\section{Term splitting of an axial diradical}

Two electrons in a degenerate pair of $\pi$ orbitals of a linear molecule give rise to the terms ${}^3\Sigma^-$, ${}^1\Delta$ and ${}^1\Sigma^+$. Under the premises stated below these terms are equally spaced, and the spacing is twice the exchange integral between the two real orbitals of the pair.

\subsection{Premises and conventions}

Positions are given in Cartesian coordinates $(x,y,z)$ or in cylindrical coordinates $(\rho,\varphi,z)$, with the azimuth $\varphi$ measured from the $x$ axis. The derivation rests on four premises.

\begin{enumerate}
\item[(P1)] The nuclei are clamped on the $z$ axis. The electronic Hamiltonian is nonrelativistic, independent of spin and free of external fields, and two electrons repel each other with the energy
\begin{equation}
v(\mathbf r_1,\mathbf r_2)=\frac{\kappa}{|\mathbf r_1-\mathbf r_2|},
\qquad \kappa=\frac{e^2}{4\pi\varepsilon_0}.
\label{eq:coulomb}
\end{equation}
The Hamiltonian is therefore invariant under rotations about the $z$ axis and under reflections in planes that contain it.

\item[(P2)] Two electrons occupy the real orbitals
\begin{equation}
\chi_x=\frac{f(\rho,z)}{\sqrt{\pi}}\cos\varphi,
\qquad
\chi_y=\frac{f(\rho,z)}{\sqrt{\pi}}\sin\varphi,
\label{eq:pair}
\end{equation}
with $\int f^2\rho\,d\rho\,dz=1$, so that the pair is orthonormal. The orbitals are bounded, have finite kinetic energy and decay at least exponentially at large distance.

\item[(P3)] The remaining electrons fill a core of doubly occupied, real, orthonormal orbitals $\chi_c$ that are orthogonal to the pair. Each core orbital is either independent of $\varphi$ or belongs to a completely filled pair $g(\rho,z)\cos m\varphi$, $g(\rho,z)\sin m\varphi$ with a positive integer $m$.

\item[(P4)] The same orbitals are used for all states. The term energies are defined as the eigenvalues of the Hamiltonian restricted to the space of the $\binom{4}{2}=6$ determinants obtained by adding two electrons to the core in the four spin orbitals of the pair.
\end{enumerate}

The Coulomb interaction of two densities $n$ and $n'$ is written as the symmetric bilinear form
\begin{equation}
[n|n']=\iint n(\mathbf r_1)\,v(\mathbf r_1,\mathbf r_2)\,n'(\mathbf r_2)\,d^3r_1\,d^3r_2 ,
\label{eq:form}
\end{equation}
in which no complex conjugation is implied. Two-electron integrals are in charge-density notation, $(ij|kl)=[\chi_i^*\chi_j|\chi_k^*\chi_l]$. The Coulomb and exchange integrals are
\begin{equation}
J_{ij}=(ii|jj),\qquad K_{ij}=(ij|ji).
\label{eq:JK}
\end{equation}
The ket $|ij\rangle$ denotes the spatial product $\chi_i(\mathbf r_1)\chi_j(\mathbf r_2)$, so that
\begin{equation}
\langle ij|v|kl\rangle=(ik|jl).
\label{eq:element}
\end{equation}

\subsection{Removal of the core}

All six determinants contain the same core. By the Slater--Condon rules for orthonormal orbitals, the matrix elements of the Hamiltonian between them equal those of the operator
\begin{equation}
H_2=E_c+h(1)+h(2)+v(\mathbf r_1,\mathbf r_2)
\label{eq:H2}
\end{equation}
between the corresponding two-electron determinants. The constant $E_c$ is the energy of the core including the nuclear repulsion. The operator $h$ acts on an orbital $\psi$ as
\begin{equation}
\begin{aligned}
(h\psi)(\mathbf r)={}&(h_0\psi)(\mathbf r)
+2\psi(\mathbf r)\int \gamma(\mathbf r',\mathbf r')\,v(\mathbf r,\mathbf r')\,d^3r'\\
&-\int \gamma(\mathbf r,\mathbf r')\,v(\mathbf r,\mathbf r')\,\psi(\mathbf r')\,d^3r' ,
\end{aligned}
\label{eq:h}
\end{equation}
where $h_0$ is the sum of the kinetic energy and the nuclear attraction, and $\gamma(\mathbf r,\mathbf r')=\sum_c\chi_c(\mathbf r)\chi_c(\mathbf r')$.

By (P3), a core orbital without angular dependence contributes to $\gamma$ a term independent of both azimuths, and a filled pair contributes $g(\rho,z)g(\rho',z')\cos m(\varphi-\varphi')$. Both kinds of term are unchanged when the two azimuths are shifted by the same angle or are both reversed in sign. The same holds for $v$, and $h_0$ has axial symmetry by (P1). Hence $h$ commutes with the rotations and reflections.

Two of these operations fix the matrix of $h$ in the pair. The reflection $\sigma$ in the $xz$ plane, $\varphi\to-\varphi$, leaves $\chi_x$ unchanged and reverses the sign of $\chi_y$. It follows that $h_{xy}=-h_{xy}$, so that $h_{xy}=0$. A rotation through an angle $\theta$ carries $\chi_x$ into
\begin{equation}
\chi_\theta=\frac{f}{\sqrt{\pi}}\cos(\varphi-\theta)=\chi_x\cos\theta+\chi_y\sin\theta ,
\label{eq:rot}
\end{equation}
which is $\chi_y$ for $\theta=\pi/2$. It follows that $h_{xx}=h_{yy}\equiv\epsilon$. Within the space of (P4) the operator \eqref{eq:H2} is thus
\begin{equation}
H_2=E_0+v,\qquad E_0=E_c+2\epsilon .
\label{eq:E0}
\end{equation}
The constant $E_0$ is common to all six states, and the splitting is determined by the repulsion of the two electrons in the pair.

\subsection{The two-electron integrals}

There are sixteen integrals $(ij|kl)$ with indices $x$ or $y$. Each is unchanged when the same rotation or reflection is applied to all four orbitals, because these operations preserve $|\mathbf r_1-\mathbf r_2|$ and the volume elements. Under $\sigma$, the eight integrals with an odd number of indices $y$ change sign, and so they vanish. The rotation through $\pi/2$ gives $J_{yy}=J_{xx}$. Since the orbitals are real and the form \eqref{eq:form} is symmetric, the eight remaining integrals take three values:
\begin{equation}
\begin{aligned}
J_{xx}&=(xx|xx)=(yy|yy),\\
J_{xy}&=(xx|yy)=(yy|xx),\\
K_{xy}&=(xy|yx)=(xy|xy)=(yx|xy)=(yx|yx).
\end{aligned}
\label{eq:three}
\end{equation}

A rotation through a general angle imposes one further relation. The density of the rotated orbital \eqref{eq:rot} is
\begin{equation}
\chi_\theta^2=\chi_x^2\cos^2\theta+\chi_y^2\sin^2\theta+2\chi_x\chi_y\sin\theta\cos\theta .
\end{equation}
Inserting it on both sides of \eqref{eq:form} and dropping the integrals that vanish gives
\begin{equation}
\begin{aligned}
[\chi_\theta^2|\chi_\theta^2]
&=(\cos^4\theta+\sin^4\theta)J_{xx}
+2\sin^2\theta\cos^2\theta\,(J_{xy}+2K_{xy})\\
&=J_{xx}-\tfrac12\sin^2 2\theta\,\bigl(J_{xx}-J_{xy}-2K_{xy}\bigr),
\end{aligned}
\label{eq:self}
\end{equation}
where the second line uses $\cos^4\theta+\sin^4\theta=1-2\sin^2\theta\cos^2\theta$. The orbital $\chi_\theta$ is a rotated copy of $\chi_x$, so the left side equals $J_{xx}$ for every $\theta$. The last bracket must therefore vanish:
\begin{equation}
J_{xx}-J_{xy}=2K_{xy}.
\label{eq:axial}
\end{equation}

The sign of $K_{xy}$ follows from the Fourier representation of the Coulomb interaction. With the convention $\tilde n(\mathbf q)=\int n(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r$, the transform of $1/r$ is $4\pi/q^2$. The convolution theorem and Parseval's theorem then give, for real densities,
\begin{equation}
[n|n']=\frac{\kappa}{2\pi^2}\int\frac{\tilde n(\mathbf q)^*\,\tilde n'(\mathbf q)}{q^2}\,d^3q .
\label{eq:fourier}
\end{equation}
For $n=n'=\chi_x\chi_y$ the integrand is nonnegative. The density $\chi_x\chi_y=f^2\sin2\varphi/(2\pi)$ does not vanish identically, and hence neither does its transform. Consequently
\begin{equation}
K_{xy}>0 .
\label{eq:positive}
\end{equation}

\subsection{Eigenstates and their symmetry}

Since $v$ does not act on spin, it can be diagonalised among the four spatial products. In the order $|xx\rangle$, $|xy\rangle$, $|yx\rangle$, $|yy\rangle$, Eqs.~\eqref{eq:element} and \eqref{eq:three} give the matrix
\begin{equation}
\mathbf V=
\begin{pmatrix}
J_{xx}&0&0&K_{xy}\\
0&J_{xy}&K_{xy}&0\\
0&K_{xy}&J_{xy}&0\\
K_{xy}&0&0&J_{xx}
\end{pmatrix}.
\label{eq:V}
\end{equation}
It separates into two blocks of size two. Each block has equal diagonal elements, so its eigenvectors are the sum and the difference of the two products, and its eigenvalues are the diagonal element plus and minus $K_{xy}$. The normalised eigenfunctions of $H_2$ and their energies are
\begin{equation}
\begin{aligned}
\Psi_T&=\frac{|xy\rangle-|yx\rangle}{\sqrt2}, & E_T&=E_0+J_{xy}-K_{xy},\\
\Psi_s&=\frac{|xy\rangle+|yx\rangle}{\sqrt2}, & E_s&=E_0+J_{xy}+K_{xy},\\
\Psi_d&=\frac{|xx\rangle-|yy\rangle}{\sqrt2}, & E_d&=E_0+J_{xx}-K_{xy},\\
\Psi_\Sigma&=\frac{|xx\rangle+|yy\rangle}{\sqrt2}, & E_\Sigma&=E_0+J_{xx}+K_{xy}.
\end{aligned}
\label{eq:states}
\end{equation}

The Pauli principle assigns the spin. The function $\Psi_T$ is antisymmetric under exchange of the two positions and combines with the three symmetric spin functions $\alpha\alpha$, $(\alpha\beta+\beta\alpha)/\sqrt2$ and $\beta\beta$ of a triplet. The other three functions are symmetric and each combines with the singlet function $(\alpha\beta-\beta\alpha)/\sqrt2$. These six orthonormal antisymmetric states span the space of (P4).

The spatial labels follow from the angular dependence. With the abbreviation $\Phi=f(\rho_1,z_1)f(\rho_2,z_2)/(\pi\sqrt2)$, Eq.~\eqref{eq:pair} and the addition theorems give
\begin{equation}
\begin{aligned}
\Psi_T&=\Phi\sin(\varphi_2-\varphi_1), &
\Psi_\Sigma&=\Phi\cos(\varphi_2-\varphi_1),\\
\Psi_s&=\Phi\sin(\varphi_1+\varphi_2), &
\Psi_d&=\Phi\cos(\varphi_1+\varphi_2).
\end{aligned}
\label{eq:angular}
\end{equation}
The axial angular momentum is $L_z=-i\hbar(\partial/\partial\varphi_1+\partial/\partial\varphi_2)$, and the symbols $\Sigma$ and $\Delta$ denote states with $|L_z|=0$ and $2\hbar$. The functions $\Psi_T$ and $\Psi_\Sigma$ depend on the azimuths through their difference and are annihilated by $L_z$. Under the reflection $\sigma$ the first is odd and the second is even, which makes them $\Sigma^-$ and $\Sigma^+$. The combinations $\Psi_d\pm i\Psi_s=\Phi\,e^{\pm i(\varphi_1+\varphi_2)}$ have $L_z=\pm2\hbar$ and are the two components of a $\Delta$ term.

The core leaves these labels unchanged. It has zero spin, and a rotation or reflection transforms its orbitals among themselves by an orthogonal matrix. The many-electron function is thereby multiplied by the determinant of this matrix once for each spin direction, that is, by $(\pm1)^2=1$. If the molecule has a centre of inversion and all orbitals have definite parity, the two orbitals of the pair share one parity. Their products are then even, and all three terms carry the subscript $g$.

\subsection{The term energies}

Substituting $J_{xx}=J_{xy}+2K_{xy}$ from \eqref{eq:axial} into \eqref{eq:states} gives $E_d=E_s$, so that the two $\Delta$ components have the same energy, and
\begin{equation}
\begin{aligned}
E({}^3\Sigma^-)&=E_0+J_{xy}-K_{xy},\\
E({}^1\Delta)&=E_0+J_{xy}+K_{xy},\\
E({}^1\Sigma^+)&=E_0+J_{xy}+3K_{xy}.
\end{aligned}
\label{eq:terms}
\end{equation}
The degeneracies are three, two and one. By \eqref{eq:positive} the triplet is the lowest term, and the singlets lie above it at
\begin{equation}
\boxed{\;E({}^1\Delta)-E({}^3\Sigma^-)=2K_{xy},\qquad
E({}^1\Sigma^+)-E({}^3\Sigma^-)=4K_{xy}.\;}
\label{eq:result}
\end{equation}
The order of the terms and the ratio $1:2$ of the two excitation energies hold for any function $f$ and any core that satisfy (P1)--(P4). The shape of the orbitals enters the splitting through the single number $K_{xy}$.

\subsection{The exchange integral between the complex orbitals}

The same pair is spanned by the orbitals of angular momentum $\pm\hbar$,
\begin{equation}
\chi_\pm=\frac{\chi_x\pm i\chi_y}{\sqrt2}=\frac{f}{\sqrt{2\pi}}\,e^{\pm i\varphi}.
\label{eq:complex}
\end{equation}
Their products are expressed by the three real densities $n_0=(\chi_x^2+\chi_y^2)/2$, $n_1=(\chi_x^2-\chi_y^2)/2$ and $n_2=\chi_x\chi_y$:
\begin{equation}
\chi_+^*\chi_+=\chi_-^*\chi_-=n_0,\qquad
\chi_+^*\chi_-=n_1-in_2,\qquad
\chi_-^*\chi_+=n_1+in_2 .
\label{eq:products}
\end{equation}
The interactions between two different ones among these densities vanish. Indeed, $[n_0|n_1]=(J_{xx}-J_{yy})/4=0$, while $[n_0|n_2]$ and $[n_1|n_2]$ consist of integrals with an odd number of indices $y$. The self-interactions follow from \eqref{eq:three}:
\begin{equation}
[n_0|n_0]=\frac{J_{xx}+J_{xy}}{2},\qquad
[n_1|n_1]=\frac{J_{xx}-J_{xy}}{2},\qquad
[n_2|n_2]=K_{xy}.
\label{eq:selfs}
\end{equation}
The exchange integral is $K_{+-}=(+-|-+)=[n_1-in_2|n_1+in_2]$, which is the sum of the last two self-interactions. With \eqref{eq:axial},
\begin{equation}
\boxed{\;K_{+-}=\tfrac12(J_{xx}-J_{xy})+K_{xy}=2K_{xy}.\;}
\label{eq:Kpm}
\end{equation}
In the same way,
\begin{equation}
\begin{aligned}
J_{++}=J_{--}=J_{+-}&=[n_0|n_0]=J_{xy}+K_{xy},\\
(+-|+-)&=[n_1|n_1]-[n_2|n_2]=0 .
\end{aligned}
\label{eq:Jpm}
\end{equation}
By \eqref{eq:element}, the integral in the second line is $\langle{++}|v|{--}\rangle$, which connects products with $L_z=2\hbar$ and $L_z=-2\hbar$. Relation \eqref{eq:axial} is thus equivalent to the statement that the repulsion does not couple these two products.

In the order $|{++}\rangle$, $|{+-}\rangle$, $|{-+}\rangle$, $|{--}\rangle$ the matrix of $v$ is therefore
\begin{equation}
\mathbf V'=
\begin{pmatrix}
J_{+-}&0&0&0\\
0&J_{+-}&K_{+-}&0\\
0&K_{+-}&J_{+-}&0\\
0&0&0&J_{+-}
\end{pmatrix}.
\label{eq:Vc}
\end{equation}
Expanding its eigenvectors by means of \eqref{eq:complex} identifies them with the states found before:
\begin{equation}
\frac{|{+-}\rangle-|{-+}\rangle}{\sqrt2}=-i\Psi_T,\qquad
|{\pm\pm}\rangle=\frac{\Psi_d\pm i\Psi_s}{\sqrt2},\qquad
\frac{|{+-}\rangle+|{-+}\rangle}{\sqrt2}=\Psi_\Sigma .
\label{eq:identify}
\end{equation}
The eigenvalues are $J_{+-}-K_{+-}$ for ${}^3\Sigma^-$, $J_{+-}$ for ${}^1\Delta$ and $J_{+-}+K_{+-}$ for ${}^1\Sigma^+$. Measured from the triplet, the terms lie at $0$, $K_{+-}$ and $2K_{+-}$, which by \eqref{eq:Kpm} reproduces \eqref{eq:result}.

In either basis, the singlet and the triplet with one electron in each orbital are separated by twice the exchange integral of that basis. The triplet is the same state in both cases, but the singlet differs. For the real orbitals it is the component $\Psi_s$ of ${}^1\Delta$, at $2K_{xy}$. For the complex orbitals it is ${}^1\Sigma^+$, at $2K_{+-}=4K_{xy}$.

\subsection{Numerical illustration: a Gaussian model of O$_2$}

The model has two oxygen nuclei $A$ and $B$ at $z=\pm d/2$, with the midpoint $O$ as origin, and sixteen electrons. Fourteen of them are assumed to form the core $1\sigma_g^2\,1\sigma_u^2\,2\sigma_g^2\,2\sigma_u^2\,3\sigma_g^2\,1\pi_u^4$, and the other two occupy a $\pi_g$ pair. This pair is built from one normalised Gaussian $p$ function per atom and direction. For a centre $C$ at the position $\mathbf R_C$ on the axis,
\begin{equation}
p_x^C=2\sqrt a\,\Bigl(\frac{2a}{\pi}\Bigr)^{3/4}x\,e^{-a|\mathbf r-\mathbf R_C|^2},
\label{eq:gauss}
\end{equation}
and $p_y^C$ has the factor $y$ in place of $x$. The distance $d$ and the exponent $a$ are assumed parameters of the model.

Because $|\mathbf r-\mathbf R_A|^2+|\mathbf r-\mathbf R_B|^2=2r^2+d^2/2$, a product of functions on the two atoms is a multiple of the corresponding product at the midpoint. For $i$ and $j$ equal to $x$ or $y$,
\begin{equation}
p_i^Ap_j^B=S\,p_i^Op_j^O,\qquad S=e^{-\tau/2},\qquad \tau=ad^2 .
\label{eq:overlap}
\end{equation}
Integration with $i=j$ shows that $S$ is the overlap integral. The normalised antibonding orbitals and their products are then
\begin{equation}
\chi_i=\frac{p_i^A-p_i^B}{\sqrt{2(1-S)}},\qquad
\chi_i\chi_j=\frac{p_i^Ap_j^A+p_i^Bp_j^B-2S\,p_i^Op_j^O}{2(1-S)} .
\label{eq:mo}
\end{equation}
These orbitals have the form \eqref{eq:pair} and are even under inversion. They are orthogonal to the $\sigma$ orbitals of the core by their angular dependence and to its $\pi_u$ orbitals by parity, as (P3) requires.

Each one-centre product in \eqref{eq:mo} can be generated from the normalised density $G=(2a/\pi)^{3/2}e^{-2ar^2}$, taken about the same centre. Differentiation gives
\begin{equation}
p_x^2=\Bigl(1+\frac{\partial_x^2}{4a}\Bigr)G,\qquad
p_y^2=\Bigl(1+\frac{\partial_y^2}{4a}\Bigr)G,\qquad
p_xp_y=\frac{\partial_x\partial_y}{4a}\,G .
\label{eq:deriv}
\end{equation}
The transform of $G$ is $e^{-q^2/8a}$. By \eqref{eq:fourier}, after integration over the directions of $\mathbf q$, two such densities separated by a vector $\mathbf s$ interact with the energy
\begin{equation}
U(\mathbf s)=\frac{2\kappa}{\pi}\int_0^\infty e^{-q^2/4a}\,\frac{\sin qs}{qs}\,dq
=2W\int_0^1 e^{-as^2t^2}\,dt,
\qquad W=\kappa\sqrt{\frac{a}{\pi}} .
\label{eq:U}
\end{equation}
The second form results from writing $\sin(qs)/(qs)=\int_0^1\cos(qst)\,dt$ and carrying out the Gaussian integral over $q$.

A derivative of either density with respect to the electron coordinate equals, up to a sign, the derivative with respect to $\mathbf s$. The derivatives in \eqref{eq:deriv} are of even order, so the signs cancel and the operators can be applied directly to $U(\mathbf s)$. On the axis, where $s_x=s_y=0$, the operator $\partial^2/\partial s_x^2$ multiplies the integrand $e^{-as^2t^2}$ by $-2at^2$, the operator $\partial^4/\partial s_x^4$ multiplies it by $12a^2t^4$, and $\partial^4/\partial s_x^2\partial s_y^2$ multiplies it by $4a^2t^4$. The interaction of two one-centre products a distance $s$ apart on the axis is therefore $2W\int_0^1w(t)\,e^{-as^2t^2}dt$, with
\begin{equation}
w(t)=
\begin{cases}
1-t^2+\tfrac34t^4 & \text{for } [p_x^2|p_x^2],\\[2pt]
1-t^2+\tfrac14t^4 & \text{for } [p_x^2|p_y^2],\\[2pt]
\tfrac14t^4 & \text{for } [p_xp_y|p_xp_y].
\end{cases}
\label{eq:weights}
\end{equation}
The first polynomial minus the second is twice the third, in agreement with \eqref{eq:axial}.

Inserting \eqref{eq:mo} on both sides of \eqref{eq:form} produces nine pairs of centres. Those at distance $0$ have the total weight $2+4S^2$, those at distance $d$ the weight $2$, and those at distance $d/2$ the weight $-8S$, all divided by $4(1-S)^2$. Each of the integrals $X=J_{xx}$, $J_{xy}$, $K_{xy}$ is thus given, with its polynomial from \eqref{eq:weights}, by
\begin{equation}
X=\frac{W}{(1-S)^2}\int_0^1 w(t)\Bigl(1+2S^2+e^{-\tau t^2}-4S\,e^{-\tau t^2/4}\Bigr)dt .
\label{eq:X}
\end{equation}
For the exchange integral this becomes
\begin{equation}
K_{xy}=\frac{W}{4(1-S)^2}\Bigl[\frac{1+2S^2}{5}+F_2(\tau)-4S\,F_2(\tau/4)\Bigr],
\label{eq:Kmodel}
\end{equation}
where two integrations by parts give
\begin{equation}
F_2(\tau)=\int_0^1t^4e^{-\tau t^2}dt
=\frac{3\sqrt{\pi}\,\operatorname{erf}\sqrt{\tau}}{8\tau^{5/2}}-\frac{(2\tau+3)\,e^{-\tau}}{4\tau^2}.
\label{eq:F2}
\end{equation}

The assumed values are $d=1.2$~\AA{} and $a=3$~\AA$^{-2}$. They give $\tau=4.32$, $S=0.1153$ and $W=14.07$~eV, together with $F_2(\tau)=0.01501$ and $F_2(\tau/4)=0.09509$. Equations \eqref{eq:X} and \eqref{eq:Kmodel} then yield
\begin{equation}
J_{xx}=16.904\ \text{eV},\qquad
J_{xy}=15.318\ \text{eV},\qquad
K_{xy}=0.793\ \text{eV}.
\label{eq:numbers}
\end{equation}
For the complex orbitals, Eqs.~\eqref{eq:Kpm} and \eqref{eq:Jpm} give $K_{+-}=1.586$~eV and $J_{+-}=16.111$~eV. By \eqref{eq:result}, the lowest of the three terms of this model of O$_2$ is ${}^3\Sigma_g^-$, and the model's two singlet terms lie above it at
\begin{equation}
E({}^1\Delta_g)-E({}^3\Sigma_g^-)=1.59\ \text{eV},\qquad
E({}^1\Sigma_g^+)-E({}^3\Sigma_g^-)=3.17\ \text{eV}.
\label{eq:final}
\end{equation}

Both singlet excitation energies fall as the nuclei move apart, but they keep the ratio $1:2$ at every distance. The figure shows them as functions of $d$, calculated from \eqref{eq:result} and \eqref{eq:Kmodel} at fixed $a=3$~\AA$^{-2}$, with the assumed $d=1.2$~\AA{} marked. At large $d$, where $S$ and $F_2$ vanish, they level off at $W/10=1.41$~eV for ${}^1\Delta_g$ and $W/5=2.81$~eV for ${}^1\Sigma_g^+$.

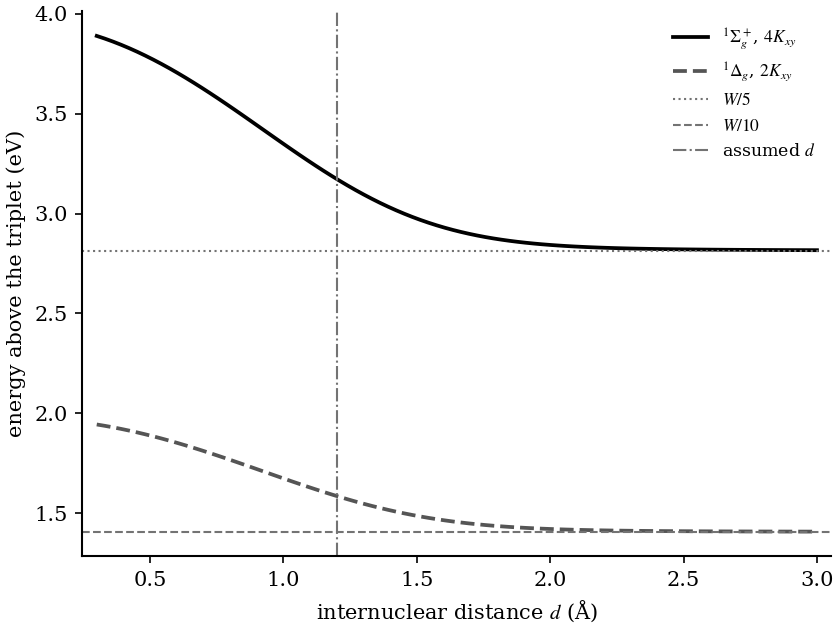

